# Zero-point pressure and the lattice constant of bcc lithium

**Result.** Let a static calculation, in which the nuclei are at rest, give a monatomic cubic crystal the volume $v$ per atom, the bulk modulus $K$ and its pressure derivative $K'$, all at zero static pressure. Let the crystal have Debye temperature $\theta$ at this volume and Grüneisen parameter $\gamma=-d\ln\theta/d\ln v$. At zero temperature the zero-point motion adds the pressure

$$P_{zp}=\frac{9}{8}\,\frac{\gamma k\theta}{v}.$$

At zero external pressure, and to first order in $P_{zp}/K$, the volume and the lattice constant $a$ change by

$$\frac{\delta v}{v}=\frac{P_{zp}}{K},\qquad \frac{\delta a}{a}=\frac{P_{zp}}{3K}.$$

If the squared vibration frequencies are proportional to the second derivative of the static energy with respect to $a$, then $\gamma=(K'-1)/2$ and

$$\frac{\delta a}{a}=\frac{3}{16}\,(K'-1)\,\frac{k\theta}{Kv}.$$

**Conventions.** Pressure is positive when it pushes outward. Energies and volumes are counted per atom, and $k$ is the Boltzmann constant. An italic $K$ is the bulk modulus, an upright K the kelvin. The subscript $s$ marks static quantities.

## Problem

A static calculation for a model of bcc lithium has the output listed below. The Debye temperature belongs to a crystal of pure ⁷Li at the static volume.

| Quantity | Value | Origin |
|---|---|---|
| static lattice constant $a_s$ | 3.45 Å | assumed |
| static bulk modulus $K$ | 13 GPa | assumed |
| pressure derivative $K'$ | 3.5 | assumed |
| Debye temperature $\theta$ | 350 K | assumed |
| atomic mass of ⁶Li, $M_6$ | 6.015 amu | given |
| atomic mass of ⁷Li, $M_7$ | 7.016 amu | given |
| linear expansion coefficient $\alpha_L$ at room temperature | 46 ppm/K | compiled value for polycrystalline lithium, listed by Wikipedia |

Find, for zero temperature and zero external pressure:

1. the zero-point pressure and the relative change of volume;
2. the lattice constant of ⁷Li corrected for zero-point motion;
3. the difference between the lattice constants of pure ⁶Li and pure ⁷Li.

Then find:

4. the temperature interval over which a constant coefficient $\alpha_L$ would give the same relative lengthening as the zero-point motion of ⁷Li.

## Answers

These values belong to the model with the assumed parameters.

| Quantity | Value |
|---|---|
| zero-point pressure $P_{zp}$ | 0.331 GPa |
| relative change of volume $\delta v/v$ | 2.55 % |
| relative change of lattice constant $\delta a/a$ | 0.849 % |
| corrected lattice constant of ⁷Li | 3.479 Å |
| isotope difference $a(^6\mathrm{Li})-a(^7\mathrm{Li})$ | 0.00234 Å |
| equivalent temperature interval | 184 K |

## Solution: derivation

**Step 1: zero-point energy.** The Debye model gives each atom three modes, distributed over the frequencies $0<\omega<\omega_D$ with density $9\omega^2/\omega_D^3$. The cutoff defines the Debye temperature through $k\theta=\hbar\omega_D$. Each harmonic mode has the ground-state energy $\hbar\omega/2$, so that

$$e_{zp}=\int_0^{\omega_D}\frac{\hbar\omega}{2}\,\frac{9\omega^2}{\omega_D^3}\,d\omega=\frac{9}{8}\,\hbar\omega_D=\frac{9}{8}\,k\theta .$$

**Step 2: zero-point pressure.** At zero temperature the pressure is minus the derivative of the energy with respect to volume. From the definition of $\gamma$, $d\theta/dv=-\gamma\theta/v$, and therefore

$$P_{zp}=-\frac{de_{zp}}{dv}=\frac{9}{8}\,\frac{\gamma k\theta}{v}.$$

**Step 3: new equilibrium.** The total energy is $e_s(v)+e_{zp}(v)$. It is stationary where the static and the zero-point pressures cancel:

$$P_s(v)+P_{zp}(v)=0 .$$

Near the static equilibrium volume $v_s$ the definition of the bulk modulus gives $P_s=-K\,\delta v/v_s$ to first order. To the same order $P_{zp}$ may be taken at $v_s$. Hence $\delta v/v_s=P_{zp}/K$. Since $v$ is proportional to $a^3$, the relative change of $a$ is one third of this.

**Step 4: the Grüneisen parameter from $K'$.** The bcc cube holds two atoms, so $v=a^3/2$. With primes on $e_s$ denoting derivatives with respect to $a$, the static pressure and bulk modulus at any $a$ are

$$P_s=-\frac{2e_s'}{3a^2},\qquad K_s=-\frac{a}{3}\frac{dP_s}{da}=\frac{2}{9}\left(\frac{e_s''}{a}-\frac{2e_s'}{a^2}\right).$$

At the static equilibrium $e_s'=0$, and the ratio of the derivatives of $K_s$ and $P_s$ becomes

$$K'=\frac{dK_s/da}{dP_s/da}=\frac{\frac{2}{9}\left(\frac{e_s'''}{a}-\frac{3e_s''}{a^2}\right)}{-\frac{2e_s''}{3a^2}}=1-\frac{a\,e_s'''}{3e_s''}.$$

The premise on the frequencies reads $\theta\propto\sqrt{e_s''}$. With $d\ln v=3\,d\ln a$ it yields

$$\gamma=-\frac{a}{3}\,\frac{d\ln\theta}{da}=-\frac{a\,e_s'''}{6e_s''}=\frac{K'-1}{2}.$$

**Step 5: the lattice constant.** Steps 2 to 4 combine to

$$\frac{\delta a}{a_s}=\frac{1}{3K}\cdot\frac{9}{8}\cdot\frac{K'-1}{2}\cdot\frac{k\theta}{v_s}=\frac{3}{16}\,(K'-1)\,\frac{k\theta}{Kv_s}.$$

The correction is positive for $K'>1$: the crystal with zero-point motion is larger than the static one.

**Step 6: isotopes.** In the Born–Oppenheimer approximation the static energy and the force constants do not depend on the nuclear mass $M$. In a crystal of one isotope each harmonic mode has $M\omega^2$ equal to an eigenvalue of the force-constant matrix, so $\theta\propto M^{-1/2}$. The quantities $a_s$, $K$, $K'$ and $\gamma$ are common to both isotopes, and $\delta a$ scales as $\theta$. With $\delta a_7$ for the correction of ⁷Li,

$$a(^6\mathrm{Li})-a(^7\mathrm{Li})=\delta a_7\left(\sqrt{\frac{M_7}{M_6}}-1\right).$$

The lighter isotope has the larger lattice constant.

## Solution: numbers

**Volume and energies.** The volume per atom is

$v_s=a_s^3/2$ = (3.45 Å)³/2 = 20.5 Å³.

The thermal energy that belongs to the Debye temperature is

$k\theta$ = (1.381 × 10⁻²³ J/K) × (350 K) = 4.83 × 10⁻²¹ J = 30.2 meV,

and the zero-point energy per atom is 9/8 of it, 33.9 meV. The elastic energy scale is

$Kv_s$ = (13 GPa) × (20.5 Å³) = 2.67 × 10⁻¹⁹ J = 1.67 eV.

**Part 1.** The Grüneisen parameter is $\gamma$ = (3.5 − 1)/2 = 1.25. The zero-point pressure follows as

$P_{zp}$ = (9/8) × 1.25 × (4.83 × 10⁻²¹ J)/(2.05 × 10⁻²⁹ m³) = 3.31 × 10⁸ Pa = 0.331 GPa.

Division by the bulk modulus gives

$\delta v/v_s$ = (0.331 GPa)/(13 GPa) = 0.0255.

To first order, $P_{zp}$ is also the external pressure that would hold the vibrating crystal at the static lattice constant.

**Part 2.** One third of the relative volume change is $\delta a/a_s$ = 0.00849. The correction to the lattice constant is

$\delta a$ = 0.00849 × (3.45 Å) = 0.0293 Å,

and the corrected lattice constant is

$a$ = 3.45 Å + 0.0293 Å = 3.479 Å.

Conversely, a zero-temperature lattice constant that contains the zero-point motion must be reduced by $\delta a$ before it is compared with $a_s$.

The correction is proportional to $K'-1$. Raising $K'$ by 1/2, with the other data fixed, therefore raises $\delta a$ by the fraction $1/[2(K'-1)]$, which is 20.0 %.

**Part 3.** The Debye temperature of the ⁶Li crystal is

(350 K) × [(7.016 amu)/(6.015 amu)]$^{1/2}$ = 378 K.

The corresponding difference of the lattice constants is

$a(^6\mathrm{Li})-a(^7\mathrm{Li})$ = (0.0293 Å) × 0.0800 = 0.00234 Å.

**Part 4.** A constant coefficient $\alpha_L$ lengthens the edge, to first order, by the fraction $\alpha_L\,\Delta T$. Setting this equal to $\delta a/a_s$ gives

$\Delta T$ = 0.00849/(46 × 10⁻⁶ K⁻¹) = 184 K.

## Check beyond first order

Let $K'$ be independent of pressure, which gives the Murnaghan equation for the static crystal, and let $\gamma$ be independent of volume. Write $x=v/v_s$ and $p=P_{zp}(v_s)/K$. The pressure balance of step 3 is then

$$\frac{x^{-K'}-1}{K'}+p\,x^{-1-\gamma}=0 .$$

Because $1+\gamma=(K'+1)/2$, multiplication by $x^{(K'+1)/2}$ turns it into

$$p=\frac{2}{K'}\sqrt{x}\,\sinh\!\left(\frac{K'\ln x}{2}\right).$$

With $x=1+\varepsilon$ the expansion is

$$p=\varepsilon+\frac{K'^2-1}{24}\,\varepsilon^3+O(\varepsilon^4).$$

The quadratic term is absent, so the relation $\delta v/v_s=P_{zp}/K$ holds through second order under these two premises. The lattice constant does acquire a second-order term, from the cube root:

$$\frac{a}{a_s}=x^{1/3}=1+\frac{p}{3}-\frac{p^2}{9}+O(p^3).$$

Numerical solution of the balance gives $x-1$ = 0.02545, against the first-order value 0.02546. The lattice constant from this solution is 3.4790 Å, which is 2.5 × 10⁻⁴ Å below the first-order result.

At which lattice constant does the zero-point pressure balance the static pressure? The plot shows $-P_s$ from the Murnaghan equation and $P_{zp}$ for both isotopes at constant $\gamma$, with $a_s$ = 3.45 Å, $K$ = 13 GPa, $K'$ = 3.5 and, at the static volume, $\theta$ = 350 K for ⁷Li and 378 K for ⁶Li. The curves for ⁷Li cross at 3.479 Å, to the right of $a_s$, and the higher zero-point pressure of ⁶Li moves the crossing slightly further out.

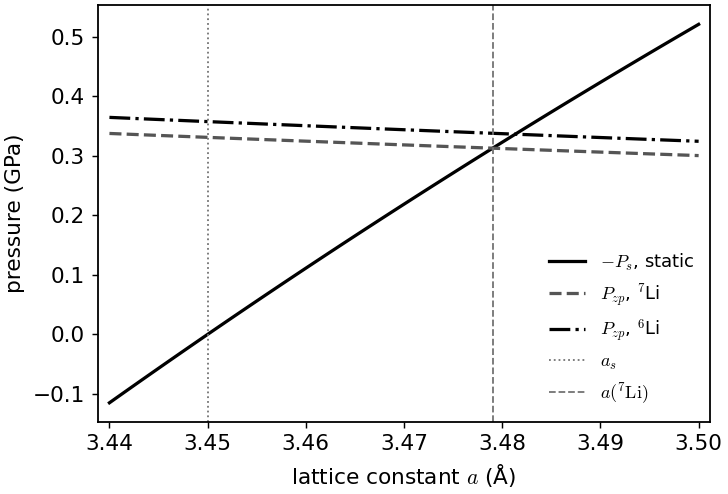

